## Self-consistent Fang–Howard width of a polar GaN channel

**Result.** For the trial function $\psi(z)=\sqrt{b^3/2}\,z\,e^{-bz/2}$ in $z>0$, the Hartree energy per electron is least at

$$b^3=\frac{12me^2}{\varepsilon\hbar^2}\left(N_{\rm depl}+\frac{11}{32}n_s\right),\qquad \langle z\rangle=\frac3b .$$

**Premises.** The AlGaN barrier at $z=0$ is impenetrable, and all electrons occupy one subband. The sheet densities $n_s$ (electrons) and $N_{\rm depl}$ (ionised acceptors in the p-type GaN) are fixed. The acceptors lie deeper than the electrons, and the field vanishes deeper still. The mass $m$ along $z$ and the permittivity $\varepsilon$ (SI, including $\varepsilon_0$) are uniform, and $e>0$. Potential energies are zero at $z=0^+$. The in-plane kinetic energy does not depend on $b$ and is omitted.

### Wrong attempt: minimising the eigenvalue

*This attempt is wrong.* Let $S(z)=\int_z^\infty\psi^2dz'=e^{-bz}(1+bz+b^2z^2/2)$. By Gauss's law an electron has the potential-energy slope

$$V'(z)=\frac{e^2}{\varepsilon}\left[N_{\rm depl}+n_sS(z)\right].$$

With $\langle T\rangle=\hbar^2b^2/8m$ and $\int_0^\infty S^2dz=33/16b$, the one-electron energy is

$$E_1(b)=\frac{\hbar^2b^2}{8m}+\frac{3e^2N_{\rm depl}}{\varepsilon b}+\frac{33e^2n_s}{16\varepsilon b}.$$

Setting $dE_1/db=0$ gives the wrong answer

$$b_{\rm w}^3=\frac{12me^2}{\varepsilon\hbar^2}\left(N_{\rm depl}+\frac{11}{16}n_s\right).$$

### Symptom

Freeze the potential $V$ produced by the trial density and stretch the function to $\sqrt\lambda\,\psi(\lambda z)$. A self-consistent width must make the one-electron energy stationary at $\lambda=1$, which requires $2\langle T\rangle=\langle zV'\rangle$. Since $\int_0^\infty z\psi^2S\,dz=33/32b$, the wrong width gives instead

$$\frac{2\langle T\rangle}{\langle zV'\rangle}=\frac{N_{\rm depl}+11n_s/16}{N_{\rm depl}+11n_s/32}>1 .$$

The energy in the frozen potential therefore falls when the function widens: the state is too narrow for its own potential.

### Faulty line

The fault is the use of $E_1(b)$ as the energy to minimise. Summed over the electrons, its last term counts each electron–electron interaction twice.

### Mended derivation

The field has magnitude $V'/e$. Relative to electrons collected at $z=0^+$, the field energy per area is

$$\frac{\varepsilon}{2}\int_0^\infty\left[\left(\frac{V'}{e}\right)^2-\left(\frac{eN_{\rm depl}}{\varepsilon}\right)^2\right]dz
=\frac{e^2}{\varepsilon}\left[N_{\rm depl}n_s\int_0^\infty S\,dz+\frac{n_s^2}{2}\int_0^\infty S^2dz\right].$$

Here $\int_0^\infty S\,dz=\langle z\rangle=3/b$. Dividing by $n_s$ and adding $\langle T\rangle$ gives

$$E(b)=\frac{\hbar^2b^2}{8m}+\frac{3e^2N_{\rm depl}}{\varepsilon b}+\frac{33e^2n_s}{32\varepsilon b},$$

$$\frac{dE}{db}=\frac{\hbar^2}{4mb^2}\left[b^3-\frac{12me^2}{\varepsilon\hbar^2}\left(N_{\rm depl}+\frac{11}{32}n_s\right)\right].$$

The derivative changes from negative to positive at its single positive zero, which is the stated minimum.

### Size of the error

Take $N_{\rm depl}=$ 10¹² cm⁻², $n_s=$ 10¹³ cm⁻² and an assumed mass of 0.2 free-electron masses. The relative permittivity along $c$ is 10.4 (compiled value, Ioffe Institute, 300 K).

| Energy minimised | $b$ (nm⁻¹) | $\langle z\rangle$ (nm) |
|---|---|---|
| $E_1$ (wrong) | 1.63 | 1.84 |
| $E$ (correct) | 1.34 | 2.23 |

In this model the slip makes the mean depth 17.4 % too small and raises the Hartree energy by 10.1 meV per electron.

Minimising the energy over $b$ is shown here for both $E_1(b)$ and $E(b)$, with $N_{\rm depl}=$ 10¹² cm⁻², $n_s=$ 10¹³ cm⁻², a mass of 0.2 free-electron masses and a relative permittivity of 10.4 held fixed. The doubly counted interaction lifts $E_1$ above $E$, most strongly at small $b$, and so moves the minimum to larger $b$, where $E$ is already rising.

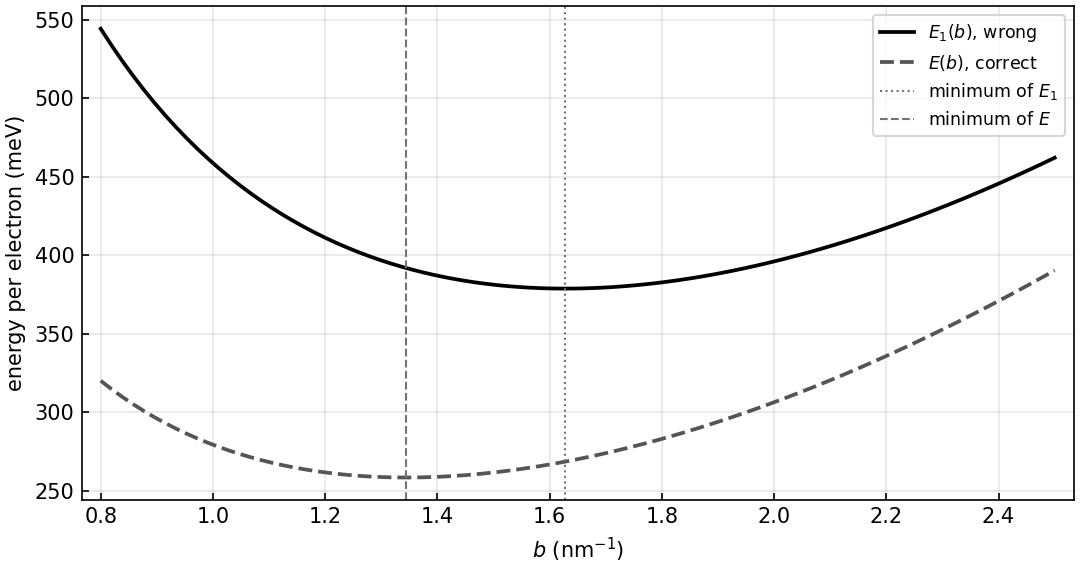

